\section*{Weak-localisation magnetoconductance: limits and scaling}

\paragraph{Statement.}
Let $\sigma$ be the interference part of the sheet conductance of a two-dimensional layer in a perpendicular field $B>0$, with $e>0$. The layer is one isotropic, spin-degenerate diffusive channel without spin-orbit or magnetic scattering. With phase-coherence length $L_\varphi$ and short-distance cutoff $\ell_c\ll L_\varphi$, define
\begin{equation}
G_0=\frac{e^2}{2\pi^2\hbar},\quad B_\varphi=\frac{\hbar}{4eL_\varphi^2},\quad B_c=\frac{\hbar}{4e\ell_c^2},\quad \beta=\frac{B}{B_\varphi}.
\end{equation}
For $B\ll B_c$,
\begin{equation}
\Delta\sigma=\sigma(B)-\sigma(0)=G_0\,g(1/\beta),\qquad g(x)=\psi(\tfrac12+x)-\ln x,
\end{equation}
with the limits
\begin{equation}
\frac{\Delta\sigma}{G_0}=
\begin{cases}
\dfrac{\beta^2}{24}-\dfrac{7\beta^4}{960}+O(\beta^6), & \beta\to0,\\[\jot]
\ln\beta-\gamma-2\ln2+\dfrac{\pi^2}{2\beta}+O(\beta^{-2}), & \beta\to\infty,
\end{cases}
\end{equation}
where $\gamma$ is Euler's constant. The zero-field curvature is
\begin{equation}
\sigma''(0)=\frac{G_0}{12B_\varphi^2}=\frac{2e^4L_\varphi^4}{3\pi^2\hbar^3}.
\end{equation}

\paragraph{Scaling and crossovers.}
From $e,\hbar,B,L_\varphi,\ell_c$ one forms the conductance $e^2/\hbar$ and the dimensionless groups $eBL_\varphi^2/\hbar$ and $\ell_c/L_\varphi$. Hence $\Delta\sigma=(e^2/\hbar)F(eBL_\varphi^2/\hbar,\ell_c/L_\varphi)$.

For small $\beta$, $\Delta\sigma\propto B^2L_\varphi^4$; for large $\beta$ it grows as $G_0\ln(BL_\varphi^2)$. The logarithmic slopes $d(\Delta\sigma/G_0)/d\ln B$ of the leading terms are $\beta^2/12$ and $1$. They meet at
\begin{equation}
B_\times=2\sqrt3\,B_\varphi,\qquad\text{or, at fixed }B,\qquad L_\times^2=\frac{\sqrt3\,\hbar}{2eB}.
\end{equation}
If $L_\varphi^2\propto T^{-p}$ with $p>0$, then $B_\times\propto T^p$ and $\sigma''(0)\propto T^{-2p}$.

The full magnetoconductance follows the quadratic law at small $\beta$, then bends below it and joins the high-field expansion. Plotted on logarithmic axes is $\Delta\sigma/G_0=g(1/\beta)$ against $\beta=B/B_\varphi$, with the leading low-field term and the four-term high-field expansion. In these scaled variables no other parameter has to be fixed, and the full curve holds for every $L_\varphi$ as long as $B\ll B_c$.

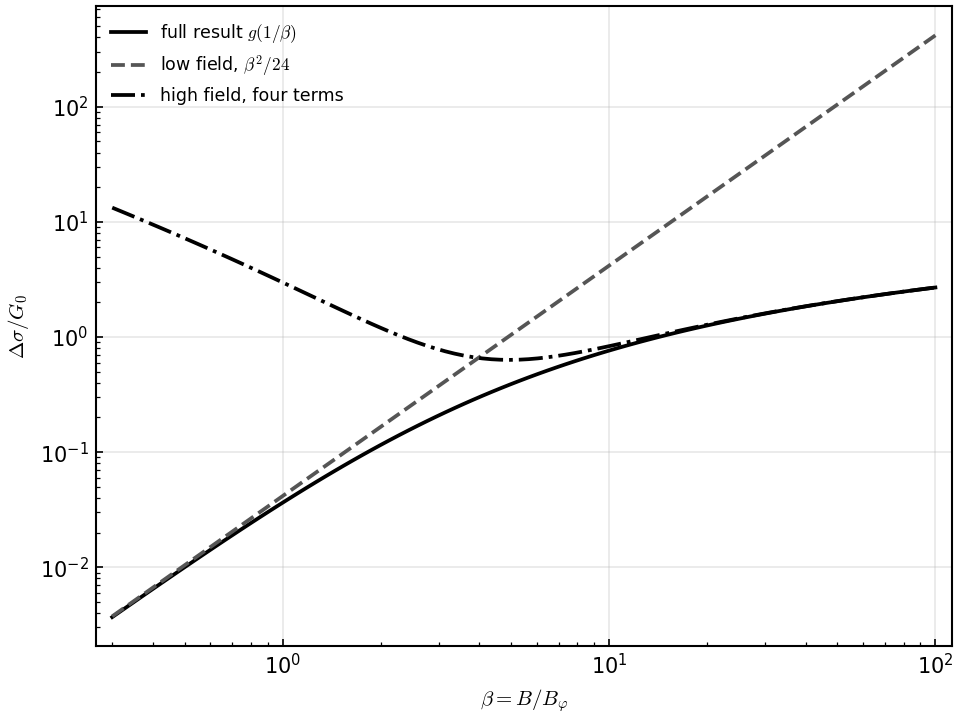

\paragraph{Proof.}
The interference correction is $-(2e^2/\pi\hbar)$ times the sum per area of $1/(q^2+L_\varphi^{-2})$. At $B=0$, $q<1/\ell_c$ gives $-G_0\ln[(B_\varphi+B_c)/B_\varphi]$. In a field, charge $2e$ gives $q^2=(4eB/\hbar)(n+\tfrac12)$ with degeneracy $eB/\pi\hbar$ per area. For integer $N=B_c/B$, the same cutoff keeps $n<N$:
\begin{equation}
\sigma(B)=-G_0\sum_{n=0}^{N-1}\frac1{n+\frac12+1/\beta}.
\end{equation}
Since the sum equals $\psi(N+\tfrac12+1/\beta)-\psi(\tfrac12+1/\beta)$,
\begin{equation}
\Delta\sigma=G_0\left[g\!\left(\frac{B_\varphi}{B}\right)-g\!\left(\frac{B_\varphi+B_c}{B}\right)\right].
\end{equation}
The second term vanishes as $N\to\infty$, which proves the formula. Next,
\begin{equation}
g(x)=\int_0^\infty\left[\frac1t-\frac1{2\sinh(t/2)}\right]e^{-xt}\,dt .
\end{equation}
The bracket starts as $t/24-(7/960)\,t^3/3!$; termwise integration gives the low-field series. Expanding $\psi$ about $\tfrac12$, with $\psi(\tfrac12)=-\gamma-2\ln2$ and $\psi'(\tfrac12)=\pi^2/2$, gives the high-field one.

The leading cutoff correction is $-G_0B^2/[24(B_\varphi+B_c)^2]$. It lowers the curvature by the fraction $[\ell_c^2/(\ell_c^2+L_\varphi^2)]^2$.

\paragraph{Numbers.}
A model P delta-doped layer in Ge at 1 K is assigned the assumed lengths $L_\varphi=$ 150 nm and $\ell_c=$ 10 nm. Then $B_\varphi=$ 0.00731 T, $B_\times=$ 0.0253 T, $B_c=$ 1.65 T and $\sigma''(0)=$ 0.0192 S/T$^2$. The fractional curvature reduction is 1.96 × 10⁻⁵.

\begin{center}
\begin{tabular}{lll}
$B$ (T) & $G_0g(1/\beta)$ (S) & two-term low-field or\\
 & & four-term high-field expansion (S)\\
\hline
0.002 & 3.794 × 10⁻⁸ & 3.792 × 10⁻⁸\\
0.206 & 1.897 × 10⁻⁵ & 1.910 × 10⁻⁵
\end{tabular}
\end{center}

The second field is $B_c/8$, where the leading cutoff correction is −7.96 × 10⁻⁹ S.